# Interpolated double counting in DFT+U: a wrong spin count and its repair

The scheme of Petukhov and co-workers interpolates between two double-counting forms of DFT+U with a weight $a$, chosen so that the energy correction vanishes. The first attempt below is **wrong**: it mixes a per-spin and a spin-summed definition of $a$.

## Conventions and model

Spins are collinear, $s=\uparrow,\downarrow$. Each atom has one correlated shell with $M=2l+1$ orbitals per spin, and energies are per atom. The occupation matrix $n_s$ is Hermitian, with eigenvalues between 0 and 1. A scalar added to a matrix means that multiple of the unit matrix. The spherically averaged interaction enters through $U_\mathrm{eff}=U-J>0$. For each spin define

$$\bar n_s=\frac{\mathrm{Tr}\,n_s}{M},\qquad D_s=\mathrm{Tr}(n_s-\bar n_s)^2,\qquad S_s=M\bar n_s(1-\bar n_s).$$

The spin sums are $D=D_\uparrow+D_\downarrow$ and $S=S_\uparrow+S_\downarrow$. The around-mean-field (AMF) and fully-localised-limit (FLL) corrections are defined by

$$E_\mathrm{AMF}=-\frac{U_\mathrm{eff}}{2}D,\qquad E_\mathrm{FLL}=\frac{U_\mathrm{eff}}{2}\sum_s\mathrm{Tr}(n_s-n_s^2),\tag{1}$$

and the interpolated correction is

$$E(a)=(1-a)E_\mathrm{AMF}+aE_\mathrm{FLL}.\tag{2}$$

We model γ versus α cerium by an f shell ($l=3$, $M=7$) holding one electron, with an assumed $U_\mathrm{eff}$ of 5 eV and two assumed sets of diagonal occupation matrices:

| Model state | Spin up | Spin down |
|---|---|---|
| γ-like | one orbital at 0.94, six at 0.01 | empty |
| α-like | one orbital at 0.2, six at 0.05 | same as spin up |

The matrices are held fixed in every comparison. All numbers below belong to this model and are not properties of the metal.

## The wrong attempt

**Step 1.** For a single spin channel with matrix $n$ and mean filling $\bar n$, the correction vanishes at

$$a=\frac{\mathrm{Tr}(n-\bar n)^2}{M\bar n(1-\bar n)}.$$

**Step 2 (wrong).** Both spins contribute to the energy, so sum the numerator over spin. In the denominator, insert the mean filling of a spin orbital, $\bar n=(\bar n_\uparrow+\bar n_\downarrow)/2$:

$$a_\mathrm{w}=\frac{D_\uparrow+D_\downarrow}{M\bar n(1-\bar n)}.\tag{W}$$

**Step 3.** Both states have $\bar n=1/14$, so the denominator is $13/28$. The γ-like state has $D$ = 0.741 and $a_\mathrm{w}$ = 1.60. The α-like state has $D$ = 0.0386 and $a_\mathrm{w}$ = 0.0831.

**Step 4.** Equation (2) then gives corrections of 1.57 eV for the γ-like state and 0.0964 eV for the α-like state.

**Wrong answer:** the interpolated correction raises the γ-like state relative to the α-like state by 1.47 eV per atom.

## The symptom

**The energy correction is not zero.** The weight was introduced to make $E(a)$ vanish in each state. Step 4 therefore contradicts the condition that defines it.

**The weight exceeds 1.** In the γ-like state, Eq. (2) has become an extrapolation. Its value of 1.57 eV lies outside the interval from $E_\mathrm{AMF}$ = −1.85 eV to $E_\mathrm{FLL}$ = 0.289 eV.

**An integer occupation fails.** Put one electron in a single spin-up orbital. Then $n_s^2=n_s$, so $E_\mathrm{FLL}=0$, while $D=6/7$ makes $E_\mathrm{AMF}$ negative. The zero of Eq. (2) is at $a=1$, but (W) returns $(6/7)/(13/28)=24/13$.

Two other checks miss the fault. Uniform occupations give $a_\mathrm{w}=0$, as they should, and the α-like weight lies between 0 and 1 although it is wrong. Substituting the weight back into Eq. (2) exposes the error in both model states.

## The faulty line

The fault is in (W). Its numerator counts two spin channels, while its denominator counts the $M$ orbitals of one. Step 1 is correct for one channel, but its numerator and denominator must be summed together.

To compare the denominators, write $\bar n_\uparrow=\bar n+\mu$ and $\bar n_\downarrow=\bar n-\mu$. The terms linear in $\mu$ cancel in the spin sum, leaving

$$S=2M\left[\bar n(1-\bar n)-\mu^2\right].\tag{3}$$

The denominator of (W) thus lacks both the factor 2 and the polarisation term.

## The mended derivation

**Energy.** Expanding the square gives $D_s=\mathrm{Tr}\,n_s^2-M\bar n_s^2$. Together with $\mathrm{Tr}\,n_s=M\bar n_s$, this yields

$$\mathrm{Tr}(n_s-n_s^2)=S_s-D_s.\tag{4}$$

Hence $E_\mathrm{FLL}=U_\mathrm{eff}(S-D)/2$, and Eq. (2) becomes

$$E(a)=\frac{U_\mathrm{eff}}{2}(aS-D).\tag{5}$$

**Potential.** Define $V_s$ by $dE=\sum_s\mathrm{Tr}(V_s\,dn_s)$ at fixed $a$. Because $n_s-\bar n_s$ is traceless,

$$dD_s=2\,\mathrm{Tr}\left[(n_s-\bar n_s)\,dn_s\right],\qquad dS_s=(1-2\bar n_s)\,\mathrm{Tr}\,dn_s.$$

Inserting these in Eq. (5) gives

$$V_s=-U_\mathrm{eff}\left[n_s-(1-a)\bar n_s-\frac a2\right].\tag{6}$$

**Weight.** For $S>0$, setting Eq. (5) to zero gives

$$\boxed{a=\frac DS=\frac{\sum_s\mathrm{Tr}(n_s-\bar n_s)^2}{(2l+1)\sum_s\bar n_s(1-\bar n_s)}}\tag{7}$$

This value goes into Eq. (6) after the differentiation. Substituting it into Eq. (5) first would make the energy identically zero and leave no potential.

**Bounds.** Let $\lambda_{si}$ be the eigenvalues of $n_s$. By the definition of $D$ and by Eq. (4),

$$D=\sum_{s,i}(\lambda_{si}-\bar n_s)^2\ge0,\qquad S-D=\sum_{s,i}\lambda_{si}(1-\lambda_{si})\ge0.$$

Therefore $0\le a\le1$. The first sum vanishes when each spin channel is uniformly occupied, which gives $a=0$. The second vanishes when both matrices are idempotent, which gives $a=1$. If $S=0$, each channel is empty or full, $D$ vanishes too, and the energy condition leaves $a$ undetermined.

**Relation to per-spin weights.** A channel with $S_s>0$ has its own weight $a_s=D_s/S_s$, the formula of Step 1. Equation (7) is the weighted mean $a=\sum_s S_sa_s/S$, to which an empty or full channel contributes nothing. For equal spin channels, (W) adds $a_\uparrow$ and $a_\downarrow$ where it should average them.

## Size of the error in the γ–α model

For $D>0$, Eqs. (W), (3) and (7) give the ratio

$$r=\frac{a_\mathrm{w}}{a}=2\left[1-\frac{\mu^2}{\bar n(1-\bar n)}\right].$$

The α-like state has $\mu=0$ and $r=2$. The γ-like state has $\mu=\bar n=1/14$ and $r=24/13$. By Eqs. (5) and (6), the errors in energy and potential, wrong minus correct, are

$$\Delta E=\frac{U_\mathrm{eff}}{2}(r-1)D,\qquad \Delta V_s=U_\mathrm{eff}(a_\mathrm{w}-a)\left(\frac12-\bar n_s\right).$$

| Quantity | γ-like | α-like |
|---|---|---|
| Correct weight $a$ | 0.865 | 0.0415 |
| Wrong weight $a_\mathrm{w}$ | 1.60 | 0.0831 |
| Correct $E(a)$ (eV) | 0 | 0 |
| Wrong $E(a_\mathrm{w})=\Delta E$ (eV) | 1.57 | 0.0964 |
| Correct $V_\uparrow$ on the most occupied orbital (eV) | −2.44 | −0.554 |
| Wrong $V_\uparrow$ on that orbital (eV) | −1.13 | −0.465 |
| $\Delta V_\uparrow$ (eV) | 1.31 | 0.0890 |
| $\Delta V_\downarrow$ (eV) | 1.83 | 0.0890 |

Within one spin channel, $\Delta V_s$ is a multiple of the unit matrix, so the differences between the eigenvalues of $V_s$ are unchanged. The slip shifts the shell potential upward in both states. In the γ-like state it also enlarges $V_\downarrow-V_\uparrow$ by 0.523 eV.

Halving $a_\mathrm{w}$ repairs the unpolarised α-like state. In the γ-like state it gives $12/13$ of the correct weight and leaves an energy of $-U_\mathrm{eff}D/26$ = −0.143 eV, because the $\mu^2$ term of Eq. (3) is still missing.

The energy errors do not cancel between the two states, since $D$ is 19.2 times as large in the γ-like state as in the α-like one. With Eq. (7), the correction contributes zero to $E_\gamma-E_\alpha$ at the given matrices. The whole 1.47 eV per atom in favour of the α-like state comes from the mixed spin count.

Each state's line $E(a)$ crosses zero between the AMF end, $a=0$, and the FLL end, $a=1$: at 0.0415 for the α-like state and at 0.865 for the γ-like one. The lines are Eq. (5) for the fixed model matrices and $U_\mathrm{eff}$ = 5 eV. The wrong weights overshoot both zeros, only slightly in the α-like state but as far as $a_\mathrm{w}$ = 1.60, well beyond the FLL end, in the γ-like state.

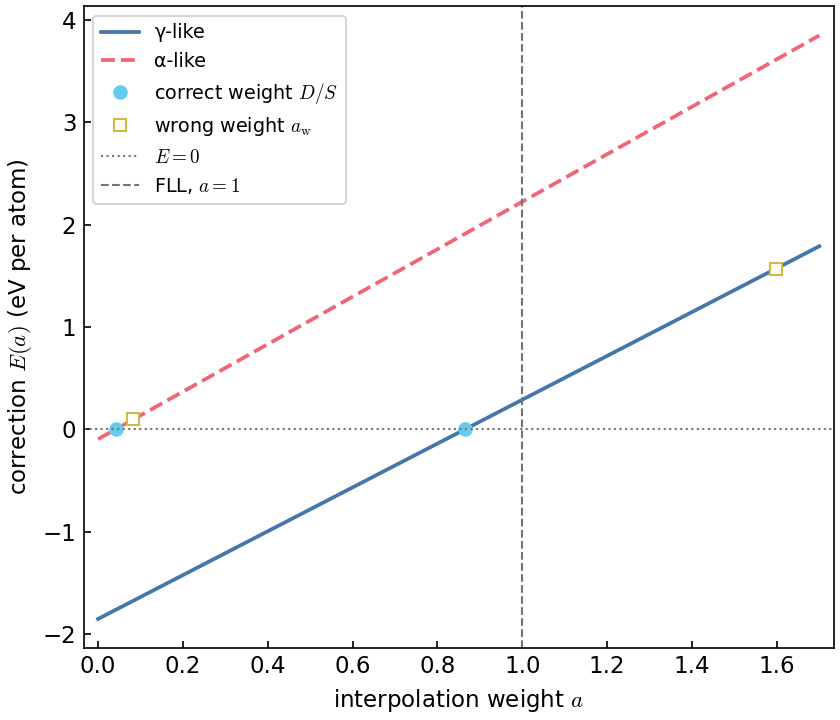

